SOLUTION KEY: TUNNEL-CURRENT VARIABILITY FROM HERMITE CHAOS COEFFICIENTS

PROBLEM

A device simulator computes the tunnel current I through a model silicon dioxide gate layer at fixed bias. The layer thickness t is normally distributed with mean t₀ and standard deviation σ. With the standard normal variable ξ = (t₀ − t)/σ, positive ξ means a thinner oxide. The current is expanded as

I(ξ) = Σ cₙ Heₙ(ξ), n = 0, 1, 2, …

where Heₙ(ξ) = (−1)ⁿ exp(ξ²/2) dⁿ/dξⁿ exp(−ξ²/2), so that He₀ = 1, He₁ = ξ and He₂ = ξ² − 1. Three separate batches of runs gave the following coefficients. The values are made for this exercise and rounded as data are.

c₀ = 2.94 nA
c₁ = 1.63 nA
c₂ = 0.462 nA

The errors of ln c₀, ln c₁ and ln c₂, rounding included, are independent, with mean zero and standard deviation s = 0.01.

Model: I = K exp(−κt), with K constant and the law applied for all real ξ. The barrier is rectangular, with an assumed height Φ = 3.0 eV above the electron energy and an assumed effective mass m = 0.4 mₑ. Both are taken as free of error.

(a) Express cₙ through the current I₀ at mean thickness and a = κσ.
(b) Infer a, I₀ and σ with their standard errors, and test the data for consistency.
(c) Find the relative standard deviation of the current, and the smallest order p at which the truncated expansion misses less than a fraction 0.01 of the variance.

SOLUTION

(a) The coefficients

Inserting t = t₀ − σξ gives

I = I₀ exp(aξ), I₀ = K exp(−κt₀), a = κσ > 0.

Let E denote the mean over ξ. The polynomials obey E[Heₘ Heₙ] = n! for m = n and 0 otherwise, hence cₙ = E[I Heₙ]/n!. By the definition of Heₙ, n integrations by parts move the derivatives from the Gaussian to I. The boundary terms vanish, because the Gaussian outweighs exp(aξ) times any polynomial. Each derivative of I supplies a factor a:

E[I Heₙ] = E[dⁿI/dξⁿ] = aⁿ E[I].

Completing the square gives E[I] = I₀ exp(a²/2). Therefore

cₙ = I₀ exp(a²/2) aⁿ/n!.

Write λ = a². The sum of n! cₙ² over all n is I₀² exp(λ) Σ λⁿ/n! = I₀² exp(2λ), which equals E[I²]. The expansion therefore converges in mean square.

(b) The inversion

Define yₙ = ln(n! cₙ/1 nA). The result of (a) is a straight line in n:

yₙ = b + n q, b = ln(I₀/1 nA) + a²/2, q = ln a.

The errors of the yₙ are independent and equal in size, so unweighted least squares applies. For n = 0, 1, 2 the normal equations give

q = (y₂ − y₀)/2, b = (5y₀ + 2y₁ − y₂)/6.

The middle point drops out of the slope. In terms of the data,

a = √(2c₂/c₀),
I₀ = c₀ [c₁²/(2c₀c₂)]^(1/6) exp(−a²/2).

Consistency. The three points lie on a line if d = y₀ − 2y₁ + y₂ = ln(2c₀c₂/c₁²) vanishes. Its variance is (1 + 4 + 1)s², so its standard deviation is √6 s. The data give

d = 0.0222, √6 s = 0.0245.

The misfit is smaller than one standard deviation, so the data are consistent with the exponential model at that level.

Errors of a and I₀. From the formulas for q and b,

var q = s²/2, var b = 5s²/6, cov(b, q) = −s²/2.

To first order in s, δa = a δq, so the standard error of a is as/√2. Since ln(I₀/1 nA) = b − exp(2q)/2, its first-order error is δb − a² δq. The variance is

var ln(I₀/1 nA) = var b + a⁴ var q − 2a² cov(b, q)
= s² (5/6 + a² + a⁴/2).

The negative covariance thus increases the error of I₀. The results are

a = 0.5606 ± 0.0040
I₀ = 2.503 ± 0.027 nA.

Thickness variation. In the WKB approximation the transmission through the rectangular barrier is exp(−κt), with

κ = 2√(2mΦ)/ħ = 11.2 nm⁻¹.

Hence σ = a/κ, with standard error as/(√2 κ):

σ = 0.04995 ± 0.00035 nm.

This value and its error are conditional on the assumed Φ and m.

Back-substitution. The fitted line changes c₀ and c₂ by the factor exp(−d/6) and c₁ by the factor exp(d/3):

Coefficient | Data (nA) | Fit (nA)
c₀ | 2.94 | 2.929
c₁ | 1.63 | 1.642
c₂ | 0.462 | 0.4603

(c) Variability and truncation

The variance is the sum of n! cₙ² over n ≥ 1, namely I₀² exp(λ)[exp(λ) − 1]. Dividing by the squared mean I₀² exp(λ) and taking the root gives the relative standard deviation

v = √(exp(λ) − 1).

Because λ = 2c₂/c₀, the standard error of ln λ is √2 s. Differentiating ln v with respect to ln λ gives λ exp(λ)/{2[exp(λ) − 1]}, and so

δv = v s λ exp(λ)/{√2 [exp(λ) − 1]}.

The data yield v = 0.608 ± 0.005.

For truncation after order p, define the remainder

Rₚ = exp(λ) − Σ λⁿ/n!, with the sum over n = 0 to p.

By orthogonality the missing variance is the sum of n! cₙ² over n > p, or I₀² exp(λ) Rₚ. The missing fraction is therefore

Fₚ = Rₚ/R₀, R₀ = exp(λ) − 1.

For p ≥ 1, dRₚ/dλ = Rₚ₋₁, while dR₀/dλ = exp(λ). The logarithmic sensitivity is

Gₚ = d ln Fₚ/d ln λ = λ [Rₚ₋₁/Rₚ − exp(λ)/R₀],

and the standard error of Fₚ is Fₚ |Gₚ| √2 s.

p | Fₚ | Standard error
1 | 0.1489 | 0.0020
2 | 0.01518 | 0.00041
3 | 0.001174 | 0.000048

Each further order removes a positive term from Rₚ, so Fₚ falls as p rises. The limit 0.01 lies between F₂ and F₃, and the smallest sufficient order is p = 3. Shifting F₂ down or F₃ up by three of its standard errors leaves this choice unchanged.

The choice of the truncation order in (c) is illustrated by plotting the missing fraction Fₚ against a for p = 1, 2 and 3, with the allowed fraction fixed at 0.01. At the inferred a = 0.5606, the curve for p = 2 lies above the limit and the curve for p = 3 below it. At larger a the curve for p = 3 also crosses the limit, so a higher order is then needed.

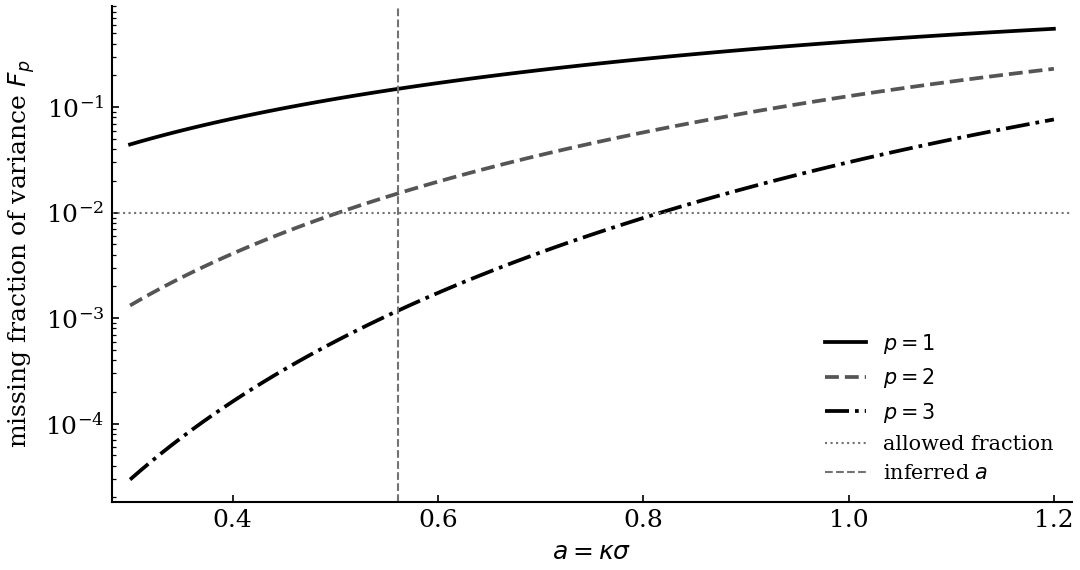

ANSWER

a = 0.5606 ± 0.0040
I₀ = 2.503 ± 0.027 nA
σ = 0.04995 ± 0.00035 nm, for the assumed barrier
v = 0.608 ± 0.005
p = 3